# Edge cross-talk in a mask slit: when can isolated edges be added?

## Problem

A slit of width $w=$ 500 nm is cut in a mask film. A plane wave of vacuum wavelength $\lambda=$ 248 nm arrives at normal incidence. The film is modelled as a perfectly conducting screen of zero thickness in vacuum, and the slit is infinitely long.

A domain-decomposition calculation treats each edge as the edge of an isolated half-plane. It adds the two edge-diffracted fields to the geometrical field and leaves out waves that cross the slit and diffract again at the other edge.

Consider the transmitted direction at an angle $\theta$ from the normal, with $\sin\theta=$ 0.3, tilted towards the screen on the right of the slit. The amplitude budget for the omitted one-crossing wave is 5 % of the single-edge wave from the right-hand edge.

1. Derive how the omitted fraction scales with $kw$, where $k=2\pi/\lambda$, for E along the slit and for H along it.
2. Evaluate both fractions and compare them with the budget.
3. Find the smallest width that meets the budget for E along the slit, using the leading term at large $kw$.
4. State the result for an opaque strip of the same width.

## Solution

### Step 1: Conventions and the wave from one edge

The time factor is $e^{-i\omega t}$. The scalar $u$ is the field component along the slit, divided by its incident amplitude:

- E along the slit: $u=0$ on the metal.
- H along the slit: the normal derivative of $u$ is zero on the metal.

Use polar coordinates $(r,\varphi)$ at each edge. The angle $\varphi$ starts at the metal and increases through the illuminated side, so normal incidence comes from $\varphi'=\pi/2$. Sommerfeld's solution for a perfectly conducting half-plane gives the diffracted wave

$$u_d=-\frac{1}{4\pi}\int_C e^{ikr\cosh\tau}\,S(\varphi+i\tau,\varphi')\,d\tau ,$$

$$S_{E,H}(\varphi,\varphi')=\frac{1}{\cos\frac{\varphi-\varphi'}{2}}\mp\frac{1}{\cos\frac{\varphi+\varphi'}{2}} .$$

The upper sign belongs to E and the lower to H. The contour $C$ runs from left to right through $\tau=0$. Away from the origin, the imaginary part of $\tau$ lies between $-\pi/2$ and $\pi/2$ and has the sign of its real part, which makes the exponential decay.

Combining the fractions gives

$$S_E=-\frac{4\sin(\varphi/2)\sin(\varphi'/2)}{\cos\varphi+\cos\varphi'},\qquad
S_H=\frac{4\cos(\varphi/2)\cos(\varphi'/2)}{\cos\varphi+\cos\varphi'} .$$

The plane of the slit, $\varphi=\pi$, provides a check on the prefactor. For E the integral equals $-\operatorname{erfc}(e^{-i\pi/4}\sqrt{kr})$. Adding the incident value 1 gives $\operatorname{erf}(e^{-i\pi/4}\sqrt{kr})$, which vanishes at the edge as the boundary condition requires.

Far from the edge, the stationary point $\tau=0$ gives

$$u_d\simeq K(r)\,S(\varphi,\varphi'),\qquad
K(r)=-\frac{e^{i(kr+\pi/4)}}{\sqrt{8\pi kr}} .$$

This form applies away from the geometrical shadow and reflection boundaries.

### Step 2: Let the wave cross the slit

Call the left edge 1 and the right edge 2. The integral is a superposition of plane waves with complex directions. A component leaving edge 1 in the direction $\pi+i\tau$ has three properties at edge 2:

- its phase factor is $e^{ikw\cosh\tau}$;
- its arrival angle, measured from the metal of edge 2, is $\pi-i\tau$;
- its far-field diffraction there is $K(r)S(\varphi,\pi-i\tau)$.

Dividing the resulting wave by the single-edge wave $K(r)S(\varphi,\pi/2)$ gives the omitted fraction

$$R=-\frac{1}{4\pi S(\varphi,\pi/2)}\int_C e^{ikw\cosh\tau}\,
S\!\left(\pi+i\tau,\tfrac{\pi}{2}\right)S(\varphi,\pi-i\tau)\,d\tau .$$

For the observation direction, $\varphi=3\pi/2+\theta$. Write $\sigma=\cos\varphi=\sin\theta$ and $\kappa=kw$. For E, the two crossing coefficients are

$$S_E\!\left(\pi+i\tau,\tfrac{\pi}{2}\right)=\frac{2\sqrt2\cosh(\tau/2)}{\cosh\tau},\qquad
S_E(\varphi,\pi-i\tau)=\frac{4\sin(\varphi/2)\cosh(\tau/2)}{\cosh\tau-\sigma}.$$

For H they are

$$S_H\!\left(\pi+i\tau,\tfrac{\pi}{2}\right)=\frac{2\sqrt2\,i\sinh(\tau/2)}{\cosh\tau},\qquad
S_H(\varphi,\pi-i\tau)=-\frac{4i\cos(\varphi/2)\sinh(\tau/2)}{\cosh\tau-\sigma}.$$

The single-edge coefficients are $S_E(\varphi,\pi/2)=-2\sqrt2\sin(\varphi/2)/\sigma$ and $S_H(\varphi,\pi/2)=2\sqrt2\cos(\varphi/2)/\sigma$. Hence

$$R_E=\frac{\sigma}{\pi}\int_C
\frac{e^{i\kappa\cosh\tau}\cosh^2(\tau/2)}{\cosh\tau\,(\cosh\tau-\sigma)}\,d\tau,$$

$$R_H=-\frac{\sigma}{\pi}\int_C
\frac{e^{i\kappa\cosh\tau}\sinh^2(\tau/2)}{\cosh\tau\,(\cosh\tau-\sigma)}\,d\tau .$$

The difference between the polarisations is now explicit. At $\tau=0$, the direction straight across the slit, the factor $\cosh^2(\tau/2)$ equals 1 and the factor $\sinh^2(\tau/2)$ vanishes.

### Step 3: Extract the scaling

Deform the contour by setting

$$\sinh\frac{\tau}{2}=e^{i\pi/4}\frac{s}{\sqrt{2\kappa}},\qquad q=\frac{is^2}{2\kappa}.$$

Then $\cosh\tau=1+2q$ and $\cosh^2(\tau/2)=1+q$, while

$$d\tau=\sqrt{\frac{2}{\kappa}}\,e^{i\pi/4}\frac{ds}{\sqrt{1+q}} .$$

The exponential becomes $e^{i\kappa}e^{-s^2}$, so

$$R_E=\frac{\sigma}{\pi}\sqrt{\frac2\kappa}\,e^{i(\kappa+\pi/4)}
\int_{-\infty}^{\infty}\frac{e^{-s^2}\sqrt{1+q}}{(1+2q)(1+2q-\sigma)}\,ds,$$

$$R_H=-\frac{\sigma}{\pi}\sqrt{\frac2\kappa}\,e^{i(\kappa+\pi/4)}
\int_{-\infty}^{\infty}\frac{e^{-s^2}\,q}{\sqrt{1+q}\,(1+2q)(1+2q-\sigma)}\,ds .$$

At large $\kappa$ and fixed $\sigma$, with $0<|\sigma|<1$, the leading integrals are $\sqrt\pi/(1-\sigma)$ for E and $i\sqrt\pi/[4\kappa(1-\sigma)]$ for H. Therefore

$$\boxed{|R_E|\simeq\frac{2|\sigma|}{1-\sigma}\,\frac{1}{\sqrt{2\pi}}\,(kw)^{-1/2}}$$

$$\boxed{|R_H|\simeq\frac{|\sigma|}{1-\sigma}\,\frac{1}{2\sqrt{2\pi}}\,(kw)^{-3/2}}$$

Their ratio is $|R_H|/|R_E|\simeq1/(4kw)$, independent of the observation angle within these premises.

Edge 1 follows by reflection, $\sigma\to-\sigma$. For positive $\sigma$ its denominator is $1+\sigma$, so at leading order edge 2 has the larger omitted fraction.

Further crossings do not change the leading powers. For E, $S_E(\pi,\pi)=2$, so another crossing contributes a factor of magnitude $1/\sqrt{2\pi kw}$. For H, the coefficient between two crossings contains a factor $\sinh(\tau/2)$ for each of them, and another crossing contributes a further power $(kw)^{-3/2}$.

### Step 4: Insert the slit width and wavelength

The electrical width is $kw=2\pi w/\lambda=2\pi\times$ 500 nm / (248 nm) = 12.7. The nanometres cancel.

The table gives the leading formulas and the numerical values of the full one-crossing integrals from Step 3.

| Field along the slit | Leading fraction (%) | Full one-crossing fraction (%) |
|---|---:|---:|
| E | 9.61 | 9.49 |
| H | 0.190 | 0.179 |

With a budget of 5 %, E along the slit fails and H along the slit passes. This verdict concerns the one-crossing wave specified in the problem. For E, one more crossing multiplies the amplitude by a factor of magnitude 0.112 at leading order.

### Step 5: Find the width limit for E

Let $\varepsilon$ be the budget as a fraction. Setting the leading $|R_E|$ equal to $\varepsilon$ and solving for the width gives

$$(kw)_{\min}=\frac{2\sigma^2}{\pi(1-\sigma)^2\varepsilon^2},
\qquad
w_{\min}=\frac{\lambda}{2\pi}(kw)_{\min}.$$

With the stated data, $(kw)_{\min}=$ 46.8. The width is then $w_{\min}=$ (248 nm / $2\pi$) × 46.8 = 1850 nm.

The full one-crossing integral at this width gives 4.99 %, which agrees with the budget to within one per cent of its value.

The inverse-square dependence on $\varepsilon$ means that halving the permitted E fraction quadruples the required width. Doubling $w$ divides the leading E fraction by $\sqrt2$ and the leading H fraction by $2\sqrt2$.

Step 5 is illustrated by the leading omitted fractions plotted against slit width, with $\lambda=$ 248 nm and $\sin\theta=$ 0.3 held fixed. The E line falls to the budget of 5 % only at $w_{\min}=$ 1850 nm, while the steeper H line lies below the budget over the whole range shown.

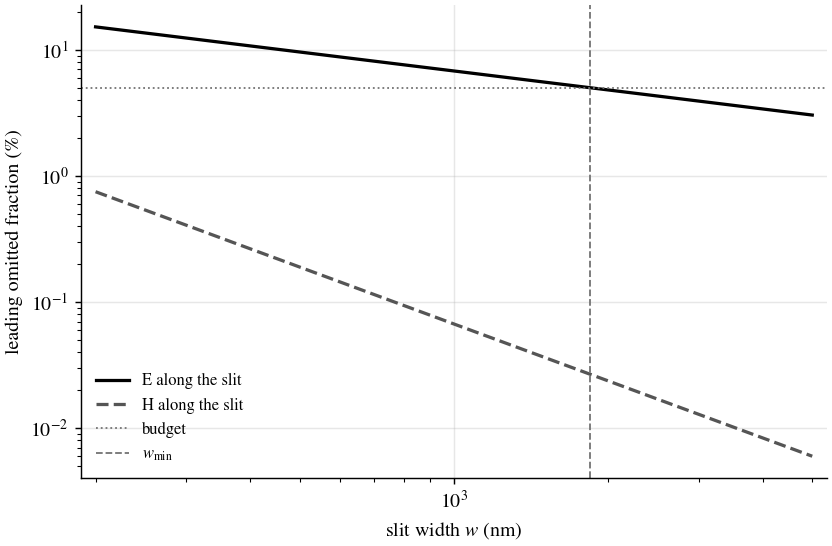

### Step 6: Replace the slit by an opaque strip

Babinet's principle for complementary, thin, perfectly conducting plane screens relates the total fields on the transmitted side:

$$u_{\text{strip},E}+u_{\text{slit},H}=u_{\text{inc}},\qquad
u_{\text{strip},H}+u_{\text{slit},E}=u_{\text{inc}} .$$

Away from the incident direction, the strip's far field is therefore minus the slit's far field in the other polarisation. The same relation holds for each isolated half-plane and its complement. Both the single-edge wave and the omitted interaction change sign, so their ratio is preserved while the polarisations exchange roles:

| Structure | E along the edges | H along the edges |
|---|---:|---:|
| Slit | $(kw)^{-1/2}$ | $(kw)^{-3/2}$ |
| Opaque strip | $(kw)^{-3/2}$ | $(kw)^{-1/2}$ |

For a strip of width 500 nm, the leading omitted fractions in the same direction are 0.190 % for E and 9.61 % for H. The polarisation with the larger leading cross-talk is thus E along the slit and H along the opaque strip.